## Landau behaviour just beyond the Coulson–Fischer point

The Coulson–Fischer point is the separation $R_c$ at which the restricted Hartree–Fock (RHF) determinant ceases to be a minimum against giving the two spins different orbitals. We derive how the unrestricted (UHF) solution grows out of the restricted one, and what this does to the spin, the energy and the first two derivatives of the energy.

### Premises and conventions

Two electrons move in the field of two equivalent fixed centres a distance $R$ apart. The Hamiltonian is spin-free. It consists of a one-electron operator $h$ for each electron, a repulsion $W(1,2)$ and a core–core energy $V(R)$. We assume the following.

1. The orbital space is spanned by two real orthonormal orbitals, $g$ and $u$, which are even and odd under the inversion that exchanges the centres. The RHF determinant has both electrons in $g$.
2. The repulsion is a symmetric, positive definite kernel: a nonzero real density has a positive self-energy.
3. $V$ and all integrals are smooth functions of $R$.
4. The trial state is one determinant with a spin-up electron in $\phi_\uparrow$ and a spin-down electron in $\phi_\downarrow$, where

$$
\phi_\uparrow=g\cos\theta+u\sin\theta,\qquad \phi_\downarrow=g\cos\theta-u\sin\theta . \tag{1}
$$

Both orbitals are normalised for every $\theta$, and $\theta=0$ is the RHF determinant. A fifth premise, on the way the instability sets in, follows once the energy is known.

Two-electron integrals are written in charge-density notation,

$$
(ij|kl)=\iint i(1)\,j(1)\,W(1,2)\,k(2)\,l(2)\,d^3r_1\,d^3r_2 ,
$$

with $J_{gg}=(gg|gg)$, $J_{uu}=(uu|uu)$, $J_{gu}=(gg|uu)$ and $K_{gu}=(gu|gu)$. Spin is measured in units of $\hbar$. The force constant is $k=d^2E/dR^2$, whether or not $R$ is an equilibrium separation.

### The energy as a function of the mixing angle

Electrons of opposite spin have no exchange integral between them, so the Slater–Condon rules give

$$
E=V+\langle\phi_\uparrow|h|\phi_\uparrow\rangle+\langle\phi_\downarrow|h|\phi_\downarrow\rangle+(\phi_\uparrow\phi_\uparrow|\phi_\downarrow\phi_\downarrow).
$$

Write $c=\cos\theta$ and $s=\sin\theta$. The one-electron terms add up to $2c^2h_{gg}+2s^2h_{uu}$. The two orbital densities are $c^2g^2+s^2u^2\pm2cs\,gu$. In their mutual repulsion the terms linear in $cs$ cancel, because the kernel is symmetric. Hence

$$
E=V+2c^2h_{gg}+2s^2h_{uu}+c^4J_{gg}+s^4J_{uu}+2c^2s^2(J_{gu}-2K_{gu}).
$$

Substituting $c^2=1-s^2$ and collecting powers of $s^2$ gives

$$
E(\theta,R)=E_{\rm RHF}(R)+a(R)\sin^2\theta+b(R)\sin^4\theta , \tag{2}
$$

where $E_{\rm RHF}=V+2h_{gg}+J_{gg}$ and

$$
a=2(h_{uu}-h_{gg})-2J_{gg}+2J_{gu}-4K_{gu},\qquad b=J_{gg}+J_{uu}-2J_{gu}+4K_{gu} . \tag{3}
$$

The energy is even in $\theta$. This expresses a symmetry: changing the sign of $\theta$ exchanges the orbitals of the two spins, which leaves the expectation value of a spin-free Hamiltonian unchanged. The coefficient $b$ can be written as

$$
b=(g^2-u^2\,|\,g^2-u^2)+4(gu|gu),
$$

a sum of self-energies, so $b>0$ by premise 2.

Now insert $\sin^2\theta=\theta^2-\theta^4/3+O(\theta^6)$ and $\sin^4\theta=\theta^4+O(\theta^6)$ into (2). The result has the form of a Landau expansion with order parameter $\theta$:

$$
E=E_{\rm RHF}(R)+A(R)\,\theta^2+B(R)\,\theta^4+O(\theta^6),\qquad A=a,\quad B=b-\frac a3 . \tag{4}
$$

The curvature at $\theta=0$ is twice $A$, so the RHF determinant is stable against the rotation (1) where $A>0$ and unstable where $A<0$. The fifth premise is that $A$ passes through a simple zero at $R_c$, from positive to negative values as $R$ grows. With $\delta=R-R_c$,

$$
A=-\alpha\,\delta+O(\delta^2),\quad \alpha>0;\qquad B=B_c+O(\delta). \tag{5}
$$

Since $a$ vanishes at $R_c$, the constant $B_c=B(R_c)$ equals $b(R_c)$ and is positive.

### The unrestricted branch

Because $E$ is even in $\theta$, we treat it as a function of $q=\theta^2$. The condition for a stationary point is

$$
\frac{\partial E}{\partial\theta}=2\theta\,G(q,R)=0,\qquad G=\frac{\partial E}{\partial q}=A+2Bq+O(q^2).
$$

One solution is $\theta=0$, at every $R$. Any other must satisfy $G=0$. At $q=0$, $R=R_c$ we have $G=0$ and $\partial G/\partial q=2B_c\neq0$. By the implicit function theorem there is then a unique root $q_*(\delta)$ near zero, and it is a smooth function of $\delta$. Its slope at $\delta=0$ is $-(\partial G/\partial R)/(\partial G/\partial q)=\alpha/(2B_c)$, so that

$$
\boxed{\;\theta_*^2=\frac{\alpha\,(R-R_c)}{2B_c}+O(\delta^2)\;} \tag{6}
$$

For $\delta<0$ the root is negative and yields no real angle. For $\delta>0$ it yields two solutions $\pm\theta_*$ of equal energy, which differ by the exchange of the spins. They leave the RHF solution as $\delta^{1/2}$, with infinite slope at $R_c$.

Their stability follows from $\partial^2E/\partial\theta^2=2G+4q\,\partial G/\partial q$. On the restricted branch this is $-2\alpha\delta+O(\delta^2)$. On the unrestricted branch $G=0$, and

$$
\left.\frac{\partial^2E}{\partial\theta^2}\right|_{\theta_*}=8B_c\theta_*^2+O(\delta^2)=4\alpha\delta+O(\delta^2). \tag{7}
$$

This is positive for small $\delta>0$. The single minimum at $\theta=0$ thus turns into a maximum flanked by two minima.

### Spin contamination

Let $f(1,2)=\phi_\uparrow(1)\phi_\downarrow(2)$, and split it into parts $f_S$ and $f_A$ that are symmetric and antisymmetric under exchange of the two positions. The normalised determinant is

$$
\Psi=\frac{f(1,2)\,|{\uparrow\downarrow}\rangle-f(2,1)\,|{\downarrow\uparrow}\rangle}{\sqrt2}
=f_S\,\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}+f_A\,\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}.
$$

The first term is a singlet, with $S(S+1)=0$, and the second is a triplet, with $S(S+1)=2$. Since $f_A=[f(1,2)-f(2,1)]/2$, the triplet has the weight $\|f_A\|^2=(1-\langle\phi_\uparrow|\phi_\downarrow\rangle^2)/2$. From (1) the overlap is $c^2-s^2=\cos2\theta$. Therefore

$$
\langle S^2\rangle=1-\langle\phi_\uparrow|\phi_\downarrow\rangle^2=\sin^22\theta=4\theta^2+O(\theta^4). \tag{8}
$$

Inserting (6) gives, for $\delta>0$,

$$
\boxed{\;\langle S^2\rangle=\frac{2\alpha}{B_c}\,(R-R_c)+O(\delta^2)\;} \tag{9}
$$

So $\langle S^2\rangle$ is zero up to $R_c$ and then rises linearly. The spin density $\phi_\uparrow^2-\phi_\downarrow^2=2gu\sin2\theta$ is of first order in $\theta$, and grows as $\delta^{1/2}$.

### Energy, gradient and force constant

Put (5) and (6) into (4). The quadratic term contributes $-\alpha^2\delta^2/(2B_c)$ and the quartic term $+\alpha^2\delta^2/(4B_c)$. The term in $\theta^6$, and the corrections to $A$, $B$ and $\theta_*^2$, enter at order $\delta^3$ or higher. Thus

$$
\boxed{\;\Delta E=E_{\rm UHF}-E_{\rm RHF}=-\frac{\alpha^2(R-R_c)^2}{4B_c}+O(\delta^3)\;} \tag{10}
$$

As $q_*(\delta)$ is smooth, so is $\Delta E$, and its Taylor expansion may be differentiated term by term:

$$
\frac{d\,\Delta E}{dR}=-\frac{\alpha^2\delta}{2B_c}+O(\delta^2),\qquad \frac{d^2\Delta E}{dR^2}=-\frac{\alpha^2}{2B_c}+O(\delta).
$$

The Hartree–Fock curve follows the minimum: it is $E_{\rm RHF}$ for $\delta\le0$ and $E_{\rm RHF}+\Delta E$ for $\delta>0$. The function $E_{\rm RHF}$ is smooth through $R_c$ by premise 3, and both $\Delta E$ and its first derivative vanish there. The energy and the gradient are therefore continuous, while the force constant drops by a finite amount:

$$
\boxed{\;k(R_c^+)-k(R_c^-)=-\frac{\alpha^2}{2B_c}\;} \tag{11}
$$

The drop does not depend on the scale chosen for the order parameter. Replacing $\theta$ by $\lambda\theta$ multiplies $\alpha$ by $\lambda^{-2}$ and $B_c$ by $\lambda^{-4}$, and leaves $\alpha^2/B_c$ unchanged.

A second derivation shows where the drop comes from. Denote partial derivatives by subscripts. Along the branch $E_\theta=0$, so $dE/dR=E_R$. Differentiating $E_\theta=0$ along the branch gives $d\theta_*/dR=-E_{R\theta}/E_{\theta\theta}$, and hence

$$
k=E_{RR}-\frac{E_{R\theta}^2}{E_{\theta\theta}} .
$$

The first term is the curvature at fixed angle, which tends to the RHF value as $\delta\to0$. The second is the response of the orbitals, and it is zero on the restricted branch, where $E_{R\theta}=0$. On the unrestricted branch $E_{R\theta}=-2\alpha\theta_*[1+O(\delta)]$, and (7) gives $E_{\theta\theta}=8B_c\theta_*^2[1+O(\delta)]$. Numerator and denominator both vanish as $\theta_*^2$, and their ratio tends to $\alpha^2/(2B_c)$, in agreement with (11).

### Further orbital rotations

Premises 1 and 4 can be relaxed to let the two real orbitals vary in a larger basis, given an RHF solution that depends smoothly on $R$. Choose rotation parameters that are even or odd under exchange of $\phi_\uparrow$ and $\phi_\downarrow$. The energy is invariant under this exchange, so its Hessian at the RHF solution does not couple the two classes. Assume that a single eigenvalue, of the odd class, passes through zero, and that all others stay positive. Let $A$ denote half this eigenvalue, and assume that it behaves as in (5).

Let $\theta$ be the coordinate along that eigenvector, $\mathbf y$ the even coordinates and $\boldsymbol\eta$ the remaining odd ones. Symmetry excludes terms of the types $\theta y$ and $\theta^3$, and the choice of an eigenvector excludes $\theta\eta$. With positive definite matrices $M$ and $M'$,

$$
E=E_{\rm RHF}+A\theta^2+B_0\theta^4+\theta^2\,\mathbf w^{T}\mathbf y+\tfrac12\mathbf y^{T}M\mathbf y+\tfrac12\boldsymbol\eta^{T}M'\boldsymbol\eta+\dots
$$

Minimising at fixed $\theta$ gives $\mathbf y=-\theta^2M^{-1}\mathbf w+O(\theta^4)$. The lowest terms linear in $\boldsymbol\eta$ are of the types $\theta^3\eta$ and $\theta y\eta$, so $\boldsymbol\eta=O(\theta^3)$. The terms containing $\boldsymbol\eta$, and all omitted terms, are then $O(\theta^6)$. We recover the expansion (4) with

$$
B=B_0-\tfrac12\,\mathbf w^{T}M^{-1}\mathbf w .
$$

Provided this $B$ is positive at $R_c$, equations (6), (10) and (11) hold for the minimum that branches off the RHF solution. Scale $\theta$ so that $\phi_{\uparrow,\downarrow}=g\pm\theta u+O(\theta^2)$, with $u$ a normalised orbital orthogonal to the RHF orbital $g$. The overlap is then $1-\tfrac12\|\phi_\uparrow-\phi_\downarrow\|^2=1-2\theta^2+O(\theta^4)$, and (9) holds as well.

### Illustration: the Hubbard dimer near $U=2t$

Take two orthonormal site orbitals, with hopping $t(R)>0$ and a constant on-site repulsion $U>0$:

$$
H=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{\mu=1,2}n_{\mu\uparrow}n_{\mu\downarrow}+V(R).
$$

The orbitals $g$ and $u$ have site amplitudes $(1,\pm1)/\sqrt2$, so $h_{gg}=-t$ and $h_{uu}=t$. The integrals are $(ij|kl)=U\sum_\mu i_\mu j_\mu k_\mu l_\mu$, which makes $J_{gg}=J_{uu}=J_{gu}=K=U/2$. Equations (2) and (3) become

$$
a=4t-2U,\qquad b=2U,\qquad E=V-2t\cos2\theta+\frac U2\cos^22\theta . \tag{12}
$$

The Coulson–Fischer point lies at $U=2t$.

The family (1) contains the lowest of all determinants with one electron of each spin. To see this, let $m_\sigma$ be the occupation of site 1 minus that of site 2 for spin $\sigma$. The hopping energy of that electron is at least $-t\sqrt{1-m_\sigma^2}$, and the repulsion is $U(1+m_\uparrow m_\downarrow)/2$. Define $m^2=(m_\uparrow^2+m_\downarrow^2)/2$. The concavity of the square root and the inequality $m_\uparrow m_\downarrow\ge-m^2$ give

$$
E\ge V-2t\sqrt{1-m^2}+\frac U2(1-m^2),
$$

and (12) attains this bound with $m=\sin2\theta$, $0\le\theta\le\pi/4$.

The energy (12) is a parabola in $\cos2\theta$. For $U>2t$ its minimum lies at $\cos2\theta_*=2t/U$, where $E_{\rm UHF}=V-2t^2/U$. With (8) and $E_{\rm RHF}=V-2t+U/2$ we obtain the closed forms

$$
\theta_*=\frac12\arccos\frac{2t}{U},\qquad \langle S^2\rangle=1-\frac{4t^2}{U^2},\qquad \Delta E=-\frac{(U-2t)^2}{2U}. \tag{13}
$$

Assume the hopping law $t=t_0\,e^{-(R-R_0)/\ell}$. Then

$$
R_c=R_0+\ell\ln\frac{2t_0}{U},\qquad \alpha=\frac{4t(R_c)}{\ell}=\frac{2U}{\ell},\qquad B_c=2U,\qquad \frac{\alpha^2}{2B_c}=\frac{U}{\ell^2}.
$$

With $z=\delta/\ell$ we have $2t/U=e^{-z}$. The angle obeys $z=-\ln\cos2\theta_*=2\theta_*^2+\tfrac43\theta_*^4+\dots$, and (13) expands to

$$
\theta_*^2=\frac z2\left(1-\frac z3+\dots\right),\qquad \langle S^2\rangle=2z\,(1-z+\dots),\qquad \Delta E=-\frac U2z^2\,(1-z+\dots).
$$

The leading terms are those of (6), (9) and (10), and the relative corrections are of first order in $\delta/\ell$.

For numbers, let the dimer model two dangling bonds that face each other across a defect in a semiconductor. We assume $U$ = 3 eV, $t_0$ = 2 eV, $R_0$ = 2.5 Å and $\ell$ = 0.8 Å; the results belong to this model. They are $R_c$ = 2.73 Å, $\alpha$ = 7.50 eV/Å and $B_c$ = 6 eV, so that $\langle S^2\rangle$ starts to rise with a slope of 2.50 per Å. The table compares the closed forms with the leading Landau terms.

| $\delta$ (Å) | $U/2t$ | $\theta_*^2$, (13) | $\theta_*^2$, (6) | $\langle S^2\rangle$, (13) | $\langle S^2\rangle$, (9) | $\Delta E$ (meV), (13) | $\Delta E$ (meV), (10) |
|---|---|---|---|---|---|---|---|
| 0.01 | 1.01 | 0.00622 | 0.00625 | 0.0247 | 0.0250 | −0.231 | −0.234 |
| 0.04 | 1.05 | 0.0246 | 0.0250 | 0.0952 | 0.100 | −3.57 | −3.75 |
| 0.16 | 1.22 | 0.0935 | 0.100 | 0.330 | 0.400 | −49.3 | −60 |

The leading term of (10) overestimates the energy lowering by 1.26 % in the first row and by 21.7 % in the last.

Differentiating the two energy curves twice gives $k_{\rm RHF}=V''-2t/\ell^2$ and $k_{\rm UHF}=V''-8t^2/(U\ell^2)$. At $R_c$ the electronic part $k-V''$ therefore changes from −4.69 eV/Å² to −9.38 eV/Å². Whatever the smooth function $V(R)$, the force constant drops by 4.69 eV/Å², or 75.1 N/m, which is the value $\alpha^2/(2B_c)$ required by (11).

The force constant of the lowest determinant follows the RHF curve up to $R_c$ = 2.73 Å, falls abruptly by $\alpha^2/(2B_c)$ to the marked level, and then climbs back towards the RHF curve. The figure shows the electronic part $k-V''$ against $R$ for the dimer with $U$ = 3 eV, $t_0$ = 2 eV, $R_0$ = 2.5 Å and $\ell$ = 0.8 Å. The RHF curve itself passes smoothly through $R_c$, so the drop comes entirely from the response of the orbitals on the unrestricted branch.

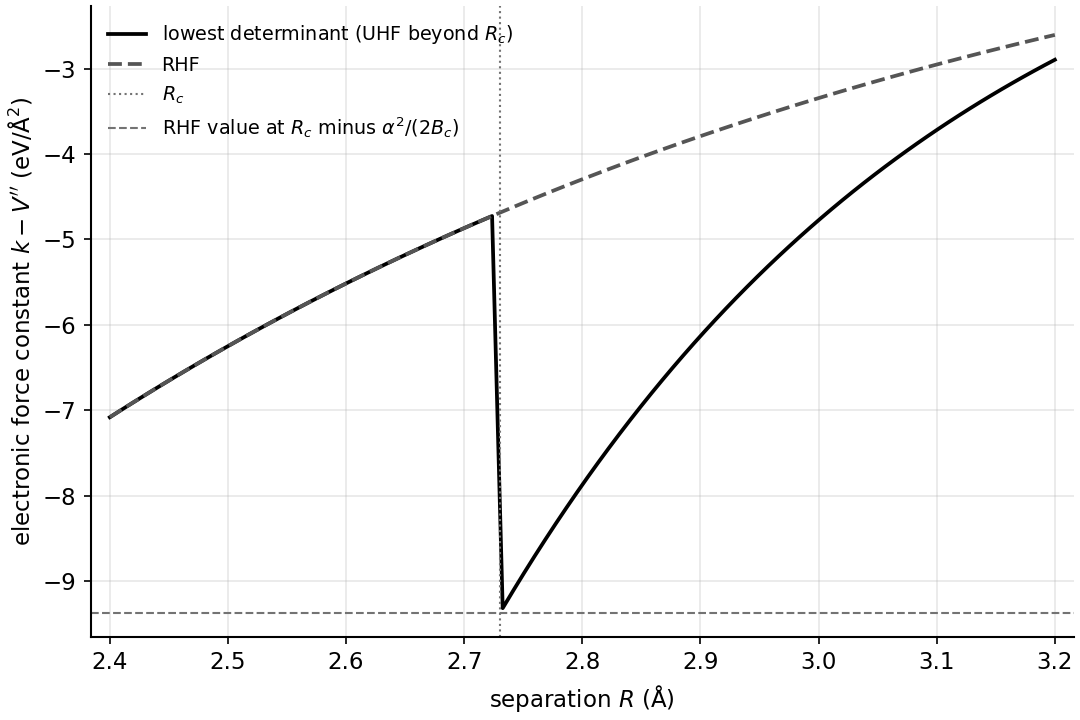

